\section{Stress-dependent dopant solubility and its electronic halving}

A dopant that expands its host lattice gains elastic work when it enters a film under tension, and pays it under compression. An ionised dopant also releases a carrier. If the dopants themselves set the carrier density, each added dopant makes the next one more costly, and the response of the solubility to stress is halved in the exponent. For a dopant of relaxation volume $v$ in a film under biaxial stress $\sigma$, the solubility $C$ obeys
\begin{equation}
\frac{C(\sigma)}{C(0)}=
\begin{cases}
\exp\!\left(\dfrac{2\sigma v}{3kT}\right) & \text{intrinsic limit},\\[2ex]
\exp\!\left(\dfrac{\sigma v}{3kT}\right) & \text{strongly extrinsic limit}.
\end{cases}
\label{eq:result}
\end{equation}
The derivation below treats an acceptor, such as gallium in germanium, and gives the formula that joins the two limits.

\subsection{Conventions and premises}

Tensile stress is positive, so $\sigma<0$ in a compressed film. The film normal is $z$, and
\begin{equation}
\sigma_{xx}=\sigma_{yy}=\sigma,\qquad \sigma_{zz}=0,
\label{eq:biaxial}
\end{equation}
with no shear stress. The relaxation volume $v$ is the volume change of the stress-free crystal when one host atom is replaced by one ionised dopant at a fixed number of lattice sites. It is positive if the crystal expands. All concentrations are numbers per volume of the unstressed, undoped lattice, so the site density $N_s$ does not change with stress. The word solubility means the dopant concentration in equilibrium with a stated reservoir.

The premises are these.
\begin{enumerate}
\item The dopants are dilute, $C\ll N_s$, and randomly placed on equivalent sites. They do not interact except through the mean elastic strain and charge neutrality.
\item Elasticity is linear, and dopants change neither the elastic constants nor, under stress, their own relaxation volume. The relaxed dopant site keeps tetrahedral symmetry.
\item The reservoir is unstressed. It supplies a dopant atom and takes back a host atom at a fixed free-energy cost $\Delta\mu=\mu_{\rm dopant}-\mu_{\rm host}$.
\item The band edges $E_v$ and $E_c$ and the effective densities of states $N_v$ and $N_c$ do not depend on stress.
\item All dopants are ionised, and the carriers are nondegenerate.
\item The film is uniform and neutral, and holds no other charged impurities or defects.
\end{enumerate}

\subsection{Step 1: the elastic work of one dopant}

Let the crystal have reference volume $V_0$ and contain $N$ ionised dopants. Each of them adds a strain $\lambda_{ij}/V_0$, where $\lambda_{ij}$ is a symmetric tensor with trace $v$. With the elastic compliances $S_{ijkl}$, and with repeated indices summed, the strain is
\begin{equation}
\varepsilon_{ij}=S_{ijkl}\,\sigma_{kl}+\frac{N}{V_0}\lambda_{ij}.
\label{eq:strain}
\end{equation}
At fixed temperature and fixed carrier numbers, the Gibbs free energy of the crystal changes by
\begin{equation}
dG=-V_0\,\varepsilon_{ij}\,d\sigma_{ij}+\mu\,dN,
\end{equation}
where $\mu$ is the free energy of exchanging one host atom for one ionised dopant. The mixed second derivatives of $G$ are equal, which gives
\begin{equation}
\left(\frac{\partial\mu}{\partial\sigma_{ij}}\right)_{N}
=-V_0\left(\frac{\partial\varepsilon_{ij}}{\partial N}\right)_{\sigma}
=-\lambda_{ij}.
\end{equation}
Since $\lambda_{ij}$ is constant, integration from zero stress yields
\begin{equation}
\mu(\sigma)=\mu(0)-\sigma_{ij}\lambda_{ij}.
\end{equation}
A symmetric second-rank tensor that is unchanged by all rotations of a tetrahedron is a multiple of the unit tensor. Its trace fixes the multiple, so $\lambda_{ij}=(v/3)\,\delta_{ij}$. With the stress of Eq.~\eqref{eq:biaxial},
\begin{equation}
\mu(\sigma)-\mu(0)=-\frac{v}{3}\left(\sigma_{xx}+\sigma_{yy}+\sigma_{zz}\right)=-\frac{2\sigma v}{3}.
\label{eq:work}
\end{equation}
The factor 2 counts the two stressed directions, and the factor $1/3$ is the share of the volume change that belongs to each direction.

\subsection{Step 2: the same work in a clamped film}

A substrate fixes the in-plane strain rather than the stress. A direct calculation shows that Eq.~\eqref{eq:work} still holds. Take a (001) film of a cubic crystal with total in-plane strain $e$, measured from the undoped, unstressed lattice. Dopants at concentration $C$ expand the stress-free lattice by $Cv/3$ in each direction, which leaves the elastic in-plane strain
\begin{equation}
x=e-\frac{Cv}{3}.
\end{equation}
Let $z$ denote the elastic strain along the normal. The free surface requires
\begin{equation}
\sigma_{zz}=C_{11}z+2C_{12}x=0,\qquad z=-\frac{2C_{12}}{C_{11}}x.
\end{equation}
The in-plane stress is then
\begin{equation}
\sigma=(C_{11}+C_{12})x+C_{12}z=Yx,\qquad
Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.
\label{eq:Y}
\end{equation}
The elastic energy per reference volume is
\begin{equation}
w=\frac{C_{11}}{2}\left(2x^2+z^2\right)+C_{12}\left(x^2+2xz\right)=Yx^2,
\end{equation}
where the last form follows by inserting $z$. Its derivative with respect to the dopant concentration at fixed $e$ is
\begin{equation}
\left(\frac{\partial w}{\partial C}\right)_{e}=2Yx\left(-\frac{v}{3}\right)=-\frac{2\sigma v}{3}.
\end{equation}
This is the work of Eq.~\eqref{eq:work}. The stress that enters is $\sigma=Yx$, the stress in the doped film, which includes the part caused by the dopants.

\subsection{Step 3: equilibrium with the reservoir}

The exchange free energy $\mu$ has a local part and a part from the entropy of placement. For $M$ sites and $N$ dopants there are $W(N)=\binom{M}{N}$ arrangements. Adding one more dopant changes the entropy term $-kT\ln W$ by
\begin{equation}
-kT\ln\frac{W(N+1)}{W(N)}=kT\ln\frac{N+1}{M-N}\;\longrightarrow\;kT\ln\frac{C}{N_s},
\end{equation}
where the limit uses $1\ll N\ll M$. If $g$ is the local free energy of the ionised acceptor at zero stress, then
\begin{equation}
\mu=g-\frac{2\sigma v}{3}+kT\ln\frac{C}{N_s}.
\label{eq:mu}
\end{equation}

The reservoir supplies a neutral atom. In the film it takes up an electron from the valence band, so the process creates one negative acceptor and one hole:
\begin{equation}
\mathrm{A}_{\rm reservoir}+\mathrm{host}_{\rm film}\;\rightleftharpoons\;\mathrm{A}^-_{\rm film}+h^+ +\mathrm{host}_{\rm reservoir}.
\end{equation}
The pair on the right is neutral, so the choice of the zero of electrostatic potential drops out. With the Fermi level $E_F$, the nondegenerate hole density is
\begin{equation}
p=N_v\exp\!\left(\frac{E_v-E_F}{kT}\right),
\end{equation}
and the chemical potential of a hole is
\begin{equation}
-E_F=-E_v+kT\ln\frac{p}{N_v}.
\label{eq:hole}
\end{equation}
At fixed $p$ it does not depend on stress, because $E_v$ and $N_v$ do not. The work $2\sigma v/3$ is therefore the whole stress term of the reaction.

Equilibrium requires that the exchange costs no free energy, $\mu-E_F=\Delta\mu$. Inserting Eqs.~\eqref{eq:mu} and \eqref{eq:hole} gives
\begin{equation}
g-E_v-\frac{2\sigma v}{3}+kT\ln\frac{Cp}{N_sN_v}=\Delta\mu.
\end{equation}
Solving for the product of the two concentrations yields a law of mass action,
\begin{equation}
Cp=K(\sigma)=K_0\,e^{s},\qquad s=\frac{2\sigma v}{3kT},
\label{eq:mass}
\end{equation}
with
\begin{equation}
K_0=N_sN_v\exp\!\left(\frac{\Delta\mu-g+E_v}{kT}\right).
\end{equation}
Stress multiplies the product $Cp$ by $e^s$. How this factor is divided between $C$ and $p$ is decided by charge neutrality.

\subsection{Step 4: charge neutrality}

The electron density $n$ obeys $np=n_i^2$, where
\begin{equation}
n_i^2=N_cN_v\exp\!\left(-\frac{E_c-E_v}{kT}\right)
\end{equation}
does not depend on stress by premise 4. Neutrality demands
\begin{equation}
p=C+n.
\end{equation}
Multiplication by $p$ turns both terms on the right into known quantities:
\begin{equation}
p^2=Cp+np=K+n_i^2.
\end{equation}
The positive root gives the hole density, and Eq.~\eqref{eq:mass} then gives the solubility:
\begin{equation}
p=\sqrt{n_i^2+K},\qquad C=\frac{K}{\sqrt{n_i^2+K}}.
\label{eq:C}
\end{equation}
Dividing the stressed by the unstressed solubility, one finds
\begin{equation}
\frac{C(\sigma)}{C(0)}=e^{s}\sqrt{\frac{n_i^2+K_0}{n_i^2+K_0e^{s}}}.
\label{eq:ratio}
\end{equation}

\subsection{Step 5: the two limits}

In the intrinsic limit $K_0$ and $K_0e^s$ are both small against $n_i^2$. The root in Eq.~\eqref{eq:ratio} tends to 1, and the ratio tends to $e^s$. In the strongly extrinsic limit both are large against $n_i^2$. The root tends to $e^{-s/2}$, and the ratio tends to $e^{s/2}$. With $s=2\sigma v/(3kT)$ these are the two lines of Eq.~\eqref{eq:result}.

Between the limits the ratio stays between these two values. For $s>0$,
\begin{equation}
1\le\frac{n_i^2+K_0e^s}{n_i^2+K_0}\le e^s
\quad\Longrightarrow\quad
e^{s/2}\le\frac{C(\sigma)}{C(0)}\le e^{s},
\end{equation}
and for $s<0$ all the inequalities are reversed.

The sensitivity at a given doping follows from the logarithmic derivative of Eq.~\eqref{eq:C}:
\begin{equation}
m=\frac{d\ln C}{ds}=1-\frac{K}{2(n_i^2+K)}=1-\frac{C}{2p}.
\label{eq:m}
\end{equation}
The last form uses $K=Cp$ and $n_i^2+K=p^2$. The exponent $m$ falls from 1 to $1/2$ as the share $C/p$ of the hole density that is balanced by dopants rises from 0 to 1.

The halving can also be read as a division of work. Taking the logarithm of Eq.~\eqref{eq:mass} at the two stresses and subtracting gives
\begin{equation}
kT\ln\frac{C(\sigma)}{C(0)}+kT\ln\frac{p(\sigma)}{p(0)}=\frac{2\sigma v}{3}.
\end{equation}
In the intrinsic limit $p$ stays at $n_i$, and the whole work goes into the first term. In the strongly extrinsic limit $p=C$, so the two terms are equal and each is $\sigma v/3$. The second term is the shift of the Fermi level towards the valence band. It is negative, and so a shift away from the band, if $\sigma v<0$.

For a donor the same steps hold with $n$ in place of $p$, $N_c$ in place of $N_v$, and the conduction band in place of the valence band. The mass-action law becomes $Cn=K_0e^s$, with a $K_0$ that belongs to the donor, and neutrality reads $n=C+p$. Equations~\eqref{eq:C} and \eqref{eq:ratio} follow again, with $n$ and $p$ exchanged.

\subsection{Carrier supply, ionisation and degeneracy}

\paragraph{The dopant must supply the carriers.} Suppose that the film also holds a fixed concentration $B$ of another ionised acceptor, and that $n$ is small enough to drop. Neutrality is then $p=B+C$, and Eq.~\eqref{eq:mass} becomes
\begin{equation}
C^2+BC=K.
\end{equation}
Differentiation gives $(2C+B)\,dC=dK$. Since $dK=K\,ds$ and $K=C(C+B)$,
\begin{equation}
m=\frac{d\ln C}{ds}=\frac{C+B}{2C+B}.
\end{equation}
For $B\gg C$ the exponent returns to 1, although the film is strongly extrinsic. The hole density is then held by the other acceptor, and the feedback is lost.

\paragraph{The dopant must be ionised.} Let a concentration $C^0$ of neutral acceptors coexist with the ionised concentration $C^-$, with $C^-p=K_aC^0$ and an ionisation constant $K_a$ that does not depend on stress. Equation~\eqref{eq:mass} holds for $C^-$, so $C^0=K/K_a$ varies as $e^s$. In the strongly extrinsic limit $C^-=p$ varies as $e^{s/2}$. The total concentration therefore has the exponent
\begin{equation}
m=\frac{\tfrac12C^-+C^0}{C^-+C^0},
\end{equation}
which exceeds $1/2$ as soon as $C^0>0$.

\paragraph{The carriers must be nondegenerate.} For a parabolic valence band and $\eta=(E_v-E_F)/kT$, the hole density at any degeneracy is $p=N_vF_{1/2}(\eta)$, with
\begin{equation}
F_{1/2}(\eta)=\frac{2}{\sqrt{\pi}}\int_0^\infty\frac{\sqrt{t}\,dt}{1+e^{t-\eta}}.
\end{equation}
The hole's chemical potential is $-E_F=-E_v+kT\eta$, so $N_ve^{\eta}$ takes the place of $p$ in Eq.~\eqref{eq:mass}. With full ionisation and $n$ dropped, $C=p$, and hence
\begin{equation}
\ln F_{1/2}(\eta)+\eta=\ln\frac{K_0}{N_v^2}+s.
\label{eq:deg}
\end{equation}
Let $r=d\ln F_{1/2}/d\eta$. Equation~\eqref{eq:deg} gives $d\eta/ds=1/(1+r)$, and therefore
\begin{equation}
m=\frac{d\ln F_{1/2}}{d\eta}\,\frac{d\eta}{ds}=\frac{r}{1+r}.
\label{eq:mdeg}
\end{equation}
In the nondegenerate limit $F_{1/2}\to e^\eta$, so $r\to1$ and $m\to1/2$. In the strongly degenerate limit $F_{1/2}$ is proportional to $\eta^{3/2}$, so $r\to3/(2\eta)$ and $m$ tends to zero.

\subsection{Illustration: gallium in compressed germanium}

Consider a (001) germanium film at 600\,$^\circ$C, that is 873.15\,K, with an elastic in-plane compression of 1\,\%. The compiled elastic constants are $C_{11}=$ 129\,GPa and $C_{12}=$ 48\,GPa (R{\aa}sander 2015, temperature not stated). The model assumes that they apply at the anneal temperature. Equation~\eqref{eq:Y} gives $Y=$ 141\,GPa and a film stress $\sigma=$ −1.41\,GPa.

The remaining parameters are assumed:
\begin{itemize}
\item relaxation volume of ionised gallium: $v=$ 4\,\AA$^3$;
\item intrinsic carrier density: $n_i=$ 2.0 × 10¹⁸\,cm$^{-3}$;
\item effective density of states of the valence band: $N_v=$ 3.0 × 10¹⁹\,cm$^{-3}$;
\item solubility without stress, as set by a gallium reservoir of fixed chemical potential: $C(0)=$ 1.0 × 10¹⁹\,cm$^{-3}$.
\end{itemize}
The results below are those of this model, and the sign of the effect rests on the assumed sign of $v$.

The reduced work is $s=2\sigma v/(3kT)=$ −0.313. The two limits of Eq.~\eqref{eq:result} are
\begin{itemize}
\item intrinsic: $C(\sigma)/C(0)=$ 0.732;
\item strongly extrinsic: $C(\sigma)/C(0)=$ 0.855.
\end{itemize}
Compression thus lowers the solubility by 26.8\,\% in the first case and by 14.5\,\% in the second.

For the assumed reservoir, neutrality without stress reads $p^2-Cp-n_i^2=0$. Its positive root is $p(0)=$ 1.04 × 10¹⁹\,cm$^{-3}$, and $K_0=C(0)\,p(0)$. Equation~\eqref{eq:ratio} then gives $C(\sigma)/C(0)=$ 0.850, or a solubility of 8.50 × 10¹⁸\,cm$^{-3}$ in the compressed film. The local exponent of Eq.~\eqref{eq:m} at zero stress is $m=$ 0.519, above $1/2$ because thermally generated electrons balance part of the hole charge.

The solubility ratio in the compressed film rises from the intrinsic towards the strongly extrinsic limit as the unstressed solubility $C(0)$ passes through the region around $n_i$. The plot shows the nondegenerate formula, Eq.~\eqref{eq:ratio}, against $C(0)$, which is varied through the reservoir, at fixed temperature 600\,$^\circ$C, film stress $\sigma=$ −1.41\,GPa, relaxation volume $v=$ 4\,\AA$^3$ and intrinsic carrier density $n_i=$ 2.0 × 10¹⁸\,cm$^{-3}$.

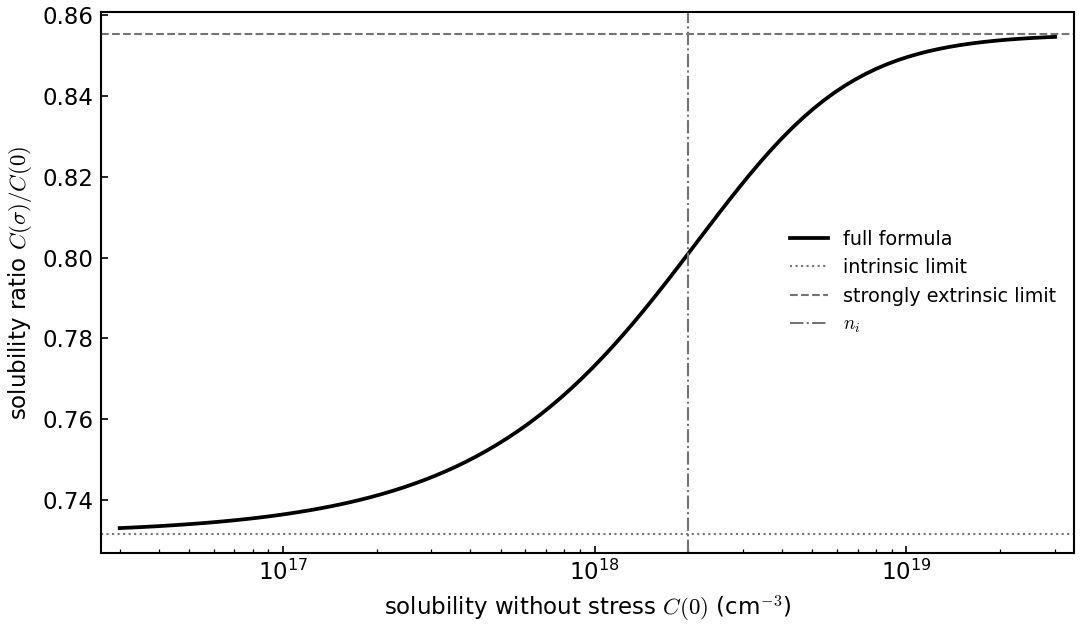

The nondegenerate premise can be tested with the assumed $N_v$. Solving $F_{1/2}(\eta)=C(0)/N_v$ and using Eq.~\eqref{eq:mdeg}, with the electrons dropped, gives $m=$ 0.472 at zero stress. Solving Eq.~\eqref{eq:deg} at the film stress gives $C(\sigma)/C(0)=$ 0.862, against 0.855 from the nondegenerate formula. In this model degeneracy weakens the effect of compression further, while the thermally generated electrons strengthen it.